\section{Mean co-ion deficit in a slit at low surface potential}

In the Poisson--Boltzmann model of a 1:1 electrolyte, a liquid-filled slit whose walls carry a potential of the same sign as an ion holds less of that ion, averaged over the gap, than the reservoir with which it exchanges solution. For a small fixed surface potential the shortfall depends on two dimensionless numbers: the surface potential in thermal units and the slit half-width in Debye lengths. This section derives that dependence from the Poisson--Boltzmann equation, proves it by bounds on the nonlinear solution, and evaluates it for fluoride between weakly negative silicon walls.

\subsection{Premises and conventions}

\begin{enumerate}
\item Two parallel planar walls bound the liquid at $x=-w/2$ and $x=w/2$. Their lateral extent is taken as infinite, so that all fields depend on $x$ alone.
\item The liquid is in equilibrium at temperature $T$ with a reservoir of a fully dissociated 1:1 electrolyte. Each ion has the reservoir concentration $c_0$, or the number density $n_0=N_{\mathrm A}c_0$. The electric potential $\psi$ is zero in the reservoir.
\item The ions are ideal point charges that respond to the mean potential $\psi(x)$ and to no other force. The solvent has a uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
\item Both walls hold the liquid at their surface at the fixed potential $\psi_s\neq 0$.
\item The co-ion is the ion whose charge has the sign of $\psi_s$. With $\varsigma=\pm1$ for this sign, the co-ion carries the charge $\varsigma e$, the counter-ion carries $-\varsigma e$, and $\psi_s=\varsigma|\psi_s|$. Here $e>0$ is the elementary charge.
\end{enumerate}

The reduced potential and its wall value are
\begin{equation}
u=\frac{\varsigma e\psi}{kT},\qquad u_s=\frac{e|\psi_s|}{kT}>0 .
\label{eq:u}
\end{equation}
With this convention $u_s$ is positive for either sign of the walls. ``Low surface potential'' means the limit $u_s\to0$ at fixed $w$, $T$, $\varepsilon$ and $c_0$.

\subsection{The equation for the potential}

In equilibrium the electrochemical potential of each ion is the same in the slit and in the reservoir. For the ideal co-ion this reads
\begin{equation}
kT\ln n_{\mathrm{co}}(x)+\varsigma e\psi(x)=kT\ln n_0 ,
\end{equation}
where the standard part has cancelled. The counter-ion obeys the same relation with the opposite charge. Therefore
\begin{equation}
n_{\mathrm{co}}=n_0e^{-u},\qquad n_{\mathrm{ct}}=n_0e^{u}.
\label{eq:boltz}
\end{equation}
The charge density is $\varsigma e(n_{\mathrm{co}}-n_{\mathrm{ct}})=-2\varsigma e n_0\sinh u$. Poisson's equation, $\varepsilon\psi''=-\rho$, then becomes
\begin{equation}
\varepsilon\frac{d^2\psi}{dx^2}=2\varsigma e n_0\sinh u .
\end{equation}
Multiplication by $\varsigma e/(\varepsilon kT)$ and use of $\varsigma^2=1$ give
\begin{equation}
\frac{d^2u}{dx^2}=\frac{\sinh u}{\lambda^2},\qquad
\lambda=\sqrt{\frac{\varepsilon kT}{2n_0e^2}} .
\label{eq:pb}
\end{equation}
The length $\lambda$ is the Debye length of the reservoir. With the scaled coordinate $s=2x/w$ and
\begin{equation}
K=\frac{w}{2\lambda},
\end{equation}
the boundary-value problem is
\begin{equation}
\frac{d^2u}{ds^2}=K^2\sinh u,\qquad u(-1)=u(1)=u_s .
\label{eq:bvp}
\end{equation}

This problem has a solution with $0\le u\le u_s$. The constant $0$ satisfies the differential equation and lies below the boundary value, so it is a subsolution. The constant $u_s$ meets the boundary value and satisfies $-u_s''+K^2\sinh u_s\ge0$, so it is a supersolution. The theorem on ordered sub- and supersolutions, which applies because $\sinh u$ is smooth, supplies a solution between the two.

The solution is unique. Let $u_1$ and $u_2$ be two solutions and $d=u_1-u_2$, so that $d(\pm1)=0$. Multiplying the difference of their equations by $d$ and integrating by parts gives
\begin{equation}
-\int_{-1}^{1}\left(\frac{dd}{ds}\right)^2ds
=K^2\int_{-1}^{1}(u_1-u_2)(\sinh u_1-\sinh u_2)\,ds .
\end{equation}
The left side is not positive. The right side is not negative, because $\sinh$ increases. Both vanish, and $d=0$ follows.

\subsection{The quantity sought}

Let $\langle f\rangle=\tfrac12\int_{-1}^{1}f\,ds$ denote the average over the gap. The relative co-ion deficit is
\begin{equation}
\Delta=1-\frac{\langle n_{\mathrm{co}}\rangle}{n_0}=\langle 1-e^{-u}\rangle .
\label{eq:delta}
\end{equation}
For small $u$ one has $\sinh u\approx u$ and $1-e^{-u}\approx u$. This suggests replacing $u$ by the solution of a linear problem. For any $q>0$ let $v_q$ satisfy
\begin{equation}
\frac{d^2v_q}{ds^2}=q^2v_q,\qquad v_q(\pm1)=u_s .
\end{equation}
The general solution is a sum of $\cosh(qs)$ and $\sinh(qs)$. Equal values at the two walls remove the odd part, and the wall value fixes the remaining coefficient:
\begin{equation}
v_q(s)=u_s\frac{\cosh(qs)}{\cosh q} .
\label{eq:v}
\end{equation}
Its average is
\begin{equation}
\langle v_q\rangle=\frac{u_s}{2\cosh q}\left[\frac{\sinh(qs)}{q}\right]_{-1}^{1}
=u_s\,g(q),\qquad g(q)=\frac{\tanh q}{q}.
\label{eq:vmean}
\end{equation}
With $q=K$ the linear estimate of the deficit is $u_sg(K)$. The next step proves that this is the first-order term of the nonlinear problem.

\subsection{Bounds from the nonlinear equation}

A comparison statement is needed. Suppose that $d(\pm1)=0$ and $d''\ge q^2d$ on $-1<s<1$. Then $d\le0$ throughout. Otherwise $d$ would have a positive maximum at an interior point. There $d''\le0$, whereas the inequality demands $d''\ge q^2d>0$, which is a contradiction.

\paragraph{Upper bound on $u$.} For $u\ge0$ one has $\sinh u\ge u$. With $d=u-v_K$,
\begin{equation}
d''=K^2(\sinh u-v_K)\ge K^2(u-v_K)=K^2d ,
\end{equation}
so that $u\le v_K$.

\paragraph{Lower bound on $u$.} The function $\sinh$ is convex on $[0,u_s]$ and vanishes at zero. It therefore lies below its chord, $\sinh u\le u\,\sinh(u_s)/u_s$. Define
\begin{equation}
K'=K\sqrt{\frac{\sinh u_s}{u_s}} .
\label{eq:kprime}
\end{equation}
With $d=v_{K'}-u$,
\begin{equation}
d''=K'^2v_{K'}-K^2\sinh u\ge K'^2(v_{K'}-u)=K'^2d ,
\end{equation}
so that $v_{K'}\le u$. Together,
\begin{equation}
v_{K'}(s)\le u(s)\le v_K(s).
\label{eq:ubounds}
\end{equation}

\paragraph{Bounds on the deficit.} The function $1-e^{-u}$ is concave and vanishes at zero. On $[0,u_s]$ it lies above its chord and below its tangent at zero:
\begin{equation}
\frac{1-e^{-u_s}}{u_s}\,u\le 1-e^{-u}\le u .
\end{equation}
Averaging, and inserting Eqs.~\eqref{eq:ubounds} and \eqref{eq:vmean}, yields
\begin{equation}
\left(1-e^{-u_s}\right)\frac{\tanh K'}{K'}\;\le\;\Delta\;\le\;u_s\frac{\tanh K}{K}.
\label{eq:bracket}
\end{equation}
These bounds hold for every $u_s>0$ under the stated premises. The linear estimate is thus an upper bound on the deficit of the nonlinear model.

\subsection{The result}

Divide Eq.~\eqref{eq:bracket} by $u_s$ and let $u_s\to0$ at fixed $K$. Then $(1-e^{-u_s})/u_s\to1$. Since $\sinh(u_s)/u_s\to1$, also $K'\to K$. Both bounds tend to $g(K)$, and
\begin{equation}
\lim_{u_s\to0}\frac{\Delta}{u_s}=\frac{\tanh K}{K}.
\end{equation}
In terms of the gap-averaged co-ion concentration $\bar c_{\mathrm{co}}=c_0(1-\Delta)$, to first order in the surface potential,
\begin{equation}
\boxed{\;\bar c_{\mathrm{co}}=c_0\left[1-\frac{e|\psi_s|}{kT}\,\frac{\tanh K}{K}\right],\qquad K=\frac{w}{2\lambda}.\;}
\label{eq:result}
\end{equation}

The next term follows from the same bounds. Since $K'-K$ is of order $u_s^2$ and $v_q$ is $u_s$ times a smooth function of $q$, Eq.~\eqref{eq:ubounds} gives $u=v_K+O(u_s^3)$ uniformly in $s$. Expanding $1-e^{-u}=u-u^2/2+O(u^3)$ and averaging,
\begin{equation}
\Delta=\langle v_K\rangle-\tfrac12\langle v_K^2\rangle+O(u_s^3).
\end{equation}
Since $\cosh^2(Ks)$ is the derivative of $\tfrac12[s+\sinh(Ks)\cosh(Ks)/K]$ with respect to $s$,
\begin{equation}
\langle v_K^2\rangle=\frac{u_s^2}{2\cosh^2K}\left[1+\frac{\sinh K\cosh K}{K}\right]
=\frac{u_s^2}{2}\left[\frac{1}{\cosh^2K}+\frac{\tanh K}{K}\right].
\end{equation}
Hence
\begin{equation}
\Delta=u_s\frac{\tanh K}{K}-\frac{u_s^2}{4}\left[\frac{1}{\cosh^2K}+\frac{\tanh K}{K}\right]+O(u_s^3).
\label{eq:second}
\end{equation}
The second term is negative. It shows how the deficit begins to fall below its linear estimate as $u_s$ grows.

\subsection{Consequences}

\paragraph{Dependence on width.} The derivative of the geometrical factor is
\begin{equation}
\frac{dg}{dK}=\frac{1}{K\cosh^2K}-\frac{\tanh K}{K^2}
=\frac{K-\sinh K\cosh K}{K^2\cosh^2K}<0 ,
\end{equation}
because $\sinh K>K$ and $\cosh K>1$ for $K>0$. At fixed $\psi_s$, $T$, $\varepsilon$ and $c_0$, the first-order deficit therefore grows as the slit narrows. Its limiting forms are
\begin{equation}
u_s\frac{\tanh K}{K}\to u_s\quad(K\to0),\qquad
u_s\frac{\tanh K}{K}\sim\frac{2\lambda}{w}\,u_s\quad(K\to\infty).
\end{equation}
In the narrow limit the linear potential profile is flat at its wall value. In the wide limit each wall contributes a depleted layer of equivalent thickness $\lambda u_s$, and the sum is spread over the width $w$.

\paragraph{Dependence on concentration.} Equation~\eqref{eq:pb} gives $\lambda\propto c_0^{-1/2}$, so $K\propto c_0^{1/2}$ at fixed width. Dilution of the reservoir at fixed $\psi_s$, $T$ and $\varepsilon$ lowers $K$ and raises the relative deficit.

\paragraph{Charge balance.} Equations~\eqref{eq:boltz} and \eqref{eq:ubounds} give, to first order, the counter-ion average
\begin{equation}
\frac{\langle n_{\mathrm{ct}}\rangle}{n_0}=1+u_s\frac{\tanh K}{K}.
\end{equation}
The counter-ion excess equals the co-ion deficit at this order. The charge of the liquid per unit wall area is then
\begin{equation}
\varsigma e w\left(\langle n_{\mathrm{co}}\rangle-\langle n_{\mathrm{ct}}\rangle\right)
=-2\varsigma e n_0w\,u_s\frac{\tanh K}{K}
=-4\varsigma e n_0\lambda u_s\tanh K .
\label{eq:liquid}
\end{equation}
Let $\sigma$ be the charge per area on which the field in the liquid ends at one wall. Gauss's law at $x=w/2$ and the linear profile give
\begin{equation}
\sigma=\varepsilon\left.\frac{d\psi}{dx}\right|_{w/2}
=\frac{\varepsilon\psi_s}{\lambda}\tanh K
=2\varsigma e n_0\lambda u_s\tanh K .
\label{eq:sigma}
\end{equation}
The last step uses $\varepsilon kT=2n_0e^2\lambda^2$. The two walls carry $2\sigma$, which cancels Eq.~\eqref{eq:liquid}. At first order, half of the compensating charge comes from missing co-ions and half from added counter-ions.

The number of missing co-ions per unit area of the slit plane is
\begin{equation}
N_{\mathrm{miss}}=n_0w\Delta=2n_0\lambda u_s\tanh K
\label{eq:nmiss}
\end{equation}
to first order. It increases with $w$ although the relative deficit decreases, because $\tanh K$ increases with $K$.

\subsection{Illustration: fluoride between negative silicon walls}

Consider a slit of width 10 nm between silicon walls at 298 K. The reservoir contains a 1:1 fluoride salt at 10 mM, where mM stands for mol\,m$^{-3}$. The model treats the salt as fully dissociated and contains no other ions, so fluoride is the sole anion. The surface potential has an assumed magnitude of 5 mV and is negative. Hence fluoride is the co-ion and $\varsigma=-1$. The relative permittivity of the solution is assumed to be 80. Silicon enters as a wall of fixed surface potential, and no bulk property of it is needed. The numbers below belong to this model.

Equation~\eqref{eq:pb} gives a Debye length of 3.07 nm. The dimensionless half-width $K$ is 1.63, and the geometrical factor $\tanh K/K$ is 0.569. The reduced surface potential $u_s$ is 0.195. The first-order deficit is their product,
\begin{equation}
\Delta_1=u_s\frac{\tanh K}{K},
\end{equation}
which amounts to 11.1\,\%. Equation~\eqref{eq:result} then gives the mean fluoride concentration in the slit as 8.89 mM. By Eq.~\eqref{eq:nmiss}, the missing fluoride amounts to 0.00667 ions per square nanometre of slit plane.

The first-order deficit falls steadily as the slit widens. The curves show $\Delta_1$ against $w$ for reservoir concentrations of 1, 10 and 100 mM, with the temperature held at 298 K, the magnitude of the surface potential at 5 mV and the relative permittivity at 80. At each width the more dilute reservoir gives the larger deficit, and in narrow slits all three curves approach the common limit $u_s$.

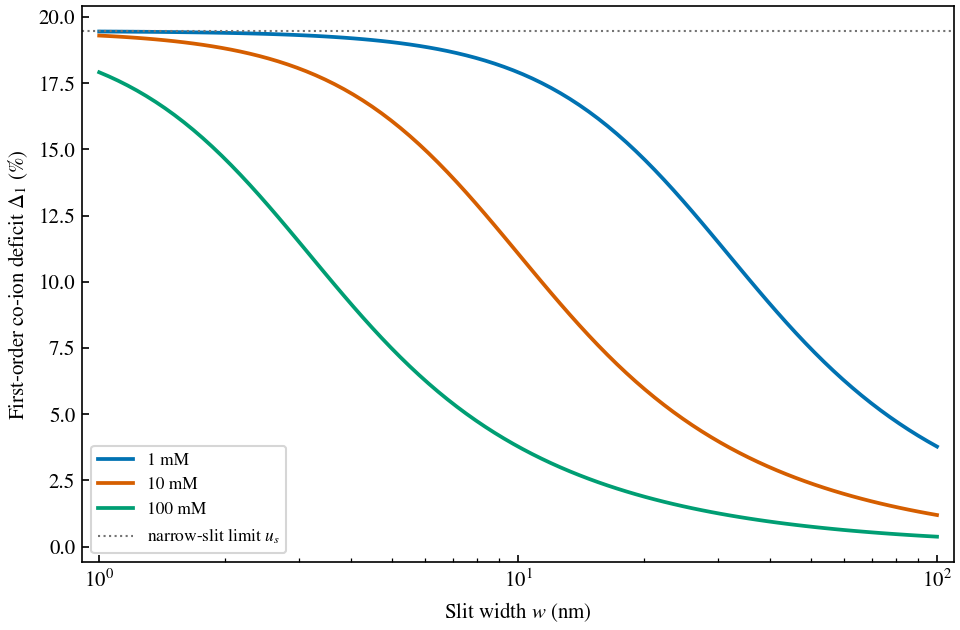

The bounds of Eq.~\eqref{eq:bracket} test the first-order value without a numerical solution of the nonlinear equation. They place the deficit of the full Poisson--Boltzmann model between 10.0\,\% and 11.1\,\%. The corresponding mean fluoride concentration lies between 8.89 mM and 9.00 mM. With its second-order term, Eq.~\eqref{eq:second} gives a deficit of 10.4\,\%, which lies inside the bounds, and a mean fluoride concentration of 8.96 mM.